# Small-angle deflection in a two-exponential screened potential

## Premises and conventions

- A P ion (charge number $Z_1$, mass $M_1$) meets one free Si atom ($Z_2$, $M_2$) at rest. The motion is classical, non-relativistic and elastic.
- The force is central, with potential $V(r)$. The impact parameter is $p>0$.
- SI charges: $A=Z_1Z_2e^2$ with $e^2=q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge.
- $E$ is the laboratory energy of the ion and $v$ its initial speed. The reduced mass is $\mu=M_1M_2/(M_1+M_2)$, and the centre-of-mass energy is $E_c=\tfrac12\mu v^2=E\,M_2/(M_1+M_2)$.
- $\Theta$ is the centre-of-mass deflection in radians, positive for repulsion, to first order in $V/E_c$.
- $K_0$ and $K_1$ are modified Bessel functions of the second kind.

The general statement concerns

$$V(r)=\frac{A}{r}\sum_i c_i\,e^{-b_i r/a},\qquad c_i>0,\quad b_i>0,\quad \sum_i c_i=1 .$$

The sum over $c_i$ equals one so that $V\to A/r$ near the nucleus. The claim is

$$\boxed{\;\Theta=\frac{A}{E_c a}\sum_i c_i b_i K_1\!\left(\frac{b_i p}{a}\right)\;}$$

## Why two exponentials are the smallest model

With one exponential, normalisation forces $c_1=1$: there is a Bessel function but no free weight. Two exponentials give one free weight, so they are the smallest case that shows both parts of the result. Take

$$V_2(r)=\frac{A}{r}\left[c_1e^{-b_1r/a}+(1-c_1)e^{-b_2r/a}\right],\qquad 0<c_1<1,\quad b_1<b_2 .$$

## Step 1: the impulse

Relative motion is that of one particle of mass $\mu$ in $V$. To lowest order its path is the straight line $x=vt$ at distance $p$ from the centre, with $r=\sqrt{x^2+p^2}$. The transverse force is $-\partial V/\partial p$, so the transverse momentum gained is

$$\Delta q=-\frac1v\,\frac{d}{dp}\int_{-\infty}^{\infty}V\!\left(\sqrt{x^2+p^2}\right)dx .$$

Elastic scattering restores the relative speed $v$ after the collision. Hence $\sin\theta=\Delta q_{\rm true}/(\mu v)$ for the true deflection $\theta$, where $\Delta q_{\rm true}$ is the transverse momentum gained on the true orbit. To first order,

$$\Theta=\frac{\Delta q}{\mu v}=-\frac{1}{2E_c}\frac{d}{dp}\int_{-\infty}^{\infty}V\,dx .$$

Order of the remainder: replace $V$ by $\lambda V$ at fixed $p$ and $E_c$. The orbit leaves the straight line by $O(\lambda)$ where the force acts, and the force itself is $O(\lambda)$. The impulse therefore changes by $O(\lambda^2)$. The formula for $\Theta$ is the exact coefficient of the first power of $\lambda$.

## Step 2: one exponential

Put $\kappa=b/a$ and $x=p\sinh t$. Then $r=p\cosh t$, $dx/r=dt$, and

$$\int_{-\infty}^{\infty}\frac{e^{-\kappa r}}{r}\,dx=2\int_0^\infty e^{-\kappa p\cosh t}\,dt=2K_0(\kappa p).$$

Since $K_0'(z)=-K_1(z)$,

$$-\frac{A}{2E_c}\frac{d}{dp}\,2K_0(\kappa p)=\frac{A\kappa}{E_c}K_1(\kappa p).$$

## Step 3: the two-exponential model solved

The impulse is linear in $V$, so the two terms add:

$$\Theta_2=\frac{A}{E_ca}\left[c_1b_1K_1(b_1\rho)+(1-c_1)b_2K_1(b_2\rho)\right],\qquad \rho=\frac pa .$$

A second form shows the structure. Define $F(z)=zK_1(z)$. Then

$$\Theta_2=\frac{A}{E_cp}\,S_2,\qquad S_2=c_1F(b_1\rho)+(1-c_1)F(b_2\rho).$$

Properties of $F$:

- $F(z)\to1$ as $z\to0$.
- $F'(z)=-zK_0(z)<0$, so $F$ falls steadily and $0<F<1$ for $z>0$.
- $F(z)\sim\sqrt{\pi z/2}\;e^{-z}$ as $z\to\infty$.

Hence $0<S_2<1$: screening multiplies the unscreened deflection $A/(E_cp)$ by a weighted mean of $F$. When both $b_i\to0$, $S_2\to1$ and $\Theta_2\to A/(E_cp)$. This is the first-order term of Rutherford's law $\tan(\theta/2)=A/(2E_cp)$.

The model does not reduce to one exponential. A single rate $b$ would require $F(b\rho)=S_2(\rho)$ at every $\rho$. Divide by $F(b_1\rho)$ and let $\rho\to\infty$. The right side tends to $c_1$, which lies strictly between 0 and 1. The left side tends to $\infty$, 1 or 0 for $b<b_1$, $b=b_1$ or $b>b_1$. No choice of $b$ fits.

## Step 4: the general statement

Linearity holds for any finite number of terms, so Step 2 gives the boxed result directly. Equivalently,

$$\Theta=\frac{A}{E_cp}\,S,\qquad S=\sum_i c_iF(b_i\rho).$$

The Molière form has three terms. Its coefficients enter here as assumed parameters: $c_i=$ 0.35, 0.55, 0.10 and $b_i=$ 0.3, 1.2, 6.0. The two-exponential model keeps $c_1$, $b_1$ and $b_2$, and moves the weight $c_3$ from rate $b_3$ to rate $b_2$, so $1-c_1=c_2+c_3$. Writing $S_3$ and $\Theta_3$ for the three-term case,

$$\Theta_2-\Theta_3=\frac{A}{E_cp}\,c_3\left[F(b_2\rho)-F(b_3\rho)\right]>0,$$

because $F$ falls and $b_2<b_3$. Slower screening of part of the charge increases the deflection.

The plot below shows the relative excess $\Theta_2/\Theta_3-1$ against $\rho$, with all $c_i$ and $b_i$ held at the values above; the common factor $A/(E_cp)$ cancels. The excess has a single maximum below $\rho=1$ and falls towards zero on both sides.

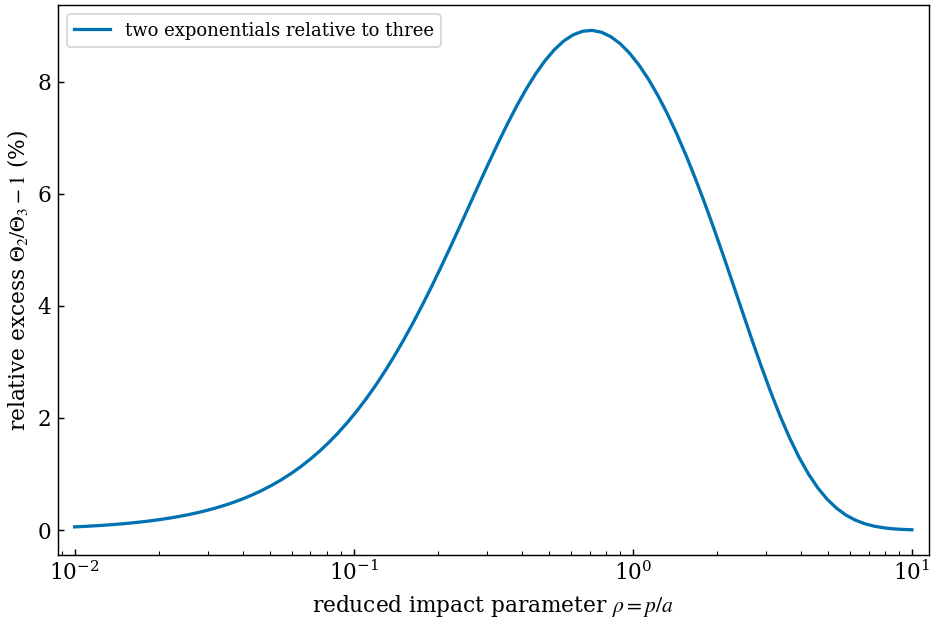

The relative excess vanishes at both ends of the range of $\rho$:

- As $\rho\to0$, both $F$ values tend to 1 and their difference tends to 0, while $S_3\to1$.
- For any $\rho$, $S_3>c_1F(b_1\rho)$, so the relative excess is below $c_3F(b_2\rho)/[c_1F(b_1\rho)]$. This bound tends to 0 as $\rho\to\infty$.

## Numbers: P on Si

Given: $Z_1=$ 15, $Z_2=$ 14, $M_1=$ 30.974 amu, $M_2=$ 27.977 amu, $E=$ 200 keV, $p=$ 0.8 Å.

The screening length is a model assumption, set by Firsov's formula with the Bohr radius $a_0$:

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\left(\sqrt{Z_1}+\sqrt{Z_2}\right)^{2/3}} .$$

All angles below are results of this model.

- $a=$ 0.121 Å and $\rho=$ 6.61
- $E_c=$ 94.9 keV
- $A/(E_cp)=$ 39.8 mrad

Terms of the three-exponential sum:

| $i$ | $c_i$ | $b_i\rho$ | $F(b_i\rho)$ | $c_iF(b_i\rho)$ |
|---|---|---|---|---|
| 1 | 0.35 | 1.98 | 0.284 | 0.0993 |
| 2 | 0.55 | 7.93 | 0.00133 | 7.30 × 10⁻⁴ |
| 3 | 0.10 | 39.7 | 4.78 × 10⁻¹⁷ | 4.78 × 10⁻¹⁸ |

Results:

- Two exponentials: $S_2=$ 0.10015, $\Theta_2=$ 3.9885 mrad.
- Three exponentials: $S_3=$ 0.10002, $\Theta_3=$ 3.9832 mrad.

The first term supplies 99.27 % of $\Theta_3$. Both models share this term, and they differ in the part of the sum that is small at this $p$.

The same ion at smaller impact parameters:

| $p$ (Å) | $\Theta_2$ (mrad) | $\Theta_3$ (mrad) | excess of $\Theta_2$ (%) |
|---|---|---|---|
| 0.2 | 75.7 | 71.1 | 6.35 |
| 0.4 | 19.5 | 19.1 | 2.14 |
| 0.8 | 3.99 | 3.98 | 0.133 |

## Check against the full orbit

Conservation of energy and angular momentum gives the deflection without the straight-line premise:

$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}},\qquad 1-\frac{V(r_0)}{E_c}-\frac{p^2}{r_0^2}=0 .$$

Put $r=r_0/\sin\varphi$ and $u=V(r_0)/E_c$, so that $p/r_0=\sqrt{1-u}$. Then

$$\theta=2\int_0^{\pi/2}\left[1-\frac{\sqrt{1-u}\,\cos\varphi}{\sqrt{\cos^2\varphi+u\sin^2\varphi-V(r_0/\sin\varphi)/E_c}}\right]d\varphi .$$

At $\varphi=\pi/2$ the fraction has the form $0/0$, so the numerical integral stops at $\varphi=\pi/2-\delta$ with $\delta=$ 10⁻⁶. For $V_2$ at $p=$ 0.8 Å:

- At 200 keV, $\theta=$ 3.9782 mrad. It differs from $\Theta_2$ by 0.26 %.
- At ten times this energy the difference is 0.026 %.

The relative difference falls by more than a factor of five. This agrees with Step 1, by which the relative remainder is $O(1/E_c)$ at fixed $p$.

## Laboratory quantities

**Ion deflection.** The laboratory angle $\psi$ obeys $\tan\psi=\sin\Theta/(\cos\Theta+M_1/M_2)$. To first order,

$$\psi=\frac{M_2}{M_1+M_2}\,\Theta=\frac{A}{Ep}\,S .$$

At fixed $E$, $p$ and $a$ the masses cancel. The three-term value is $\psi=$ 1.89 mrad.

**Recoil energy.** The Si atom takes up the momentum $\mu v\Theta$ to first order, so its leading-order energy is

$$T=\frac{(\mu v\Theta)^2}{2M_2}=\frac{M_1}{M_1+M_2}\,E_c\Theta^2 .$$

The three-term value is $T=$ 0.791 eV.

## Problem

*Choose the weight $w$ of the slower exponential so that a two-term model with rates $b_1$ and $b_2$ gives the three-term deflection at one $p$. Does one $w$ serve for all $p$?*

**Solution.** Write $F_i=F(b_i\rho)$. The condition $wF_1+(1-w)F_2=S_3$ is linear in $w$:

$$w=\frac{S_3-F_2}{F_1-F_2}=c_1-c_3\,\frac{F_2-F_3}{F_1-F_2}.$$

The denominator is positive because $b_1<b_2$. At $p=$ 0.8 Å, $w=$ 0.3495. At $p=$ 0.2 Å, $w=$ 0.2981. The two values differ, so no single weight reproduces the three-term deflection at all $p$ with these rates.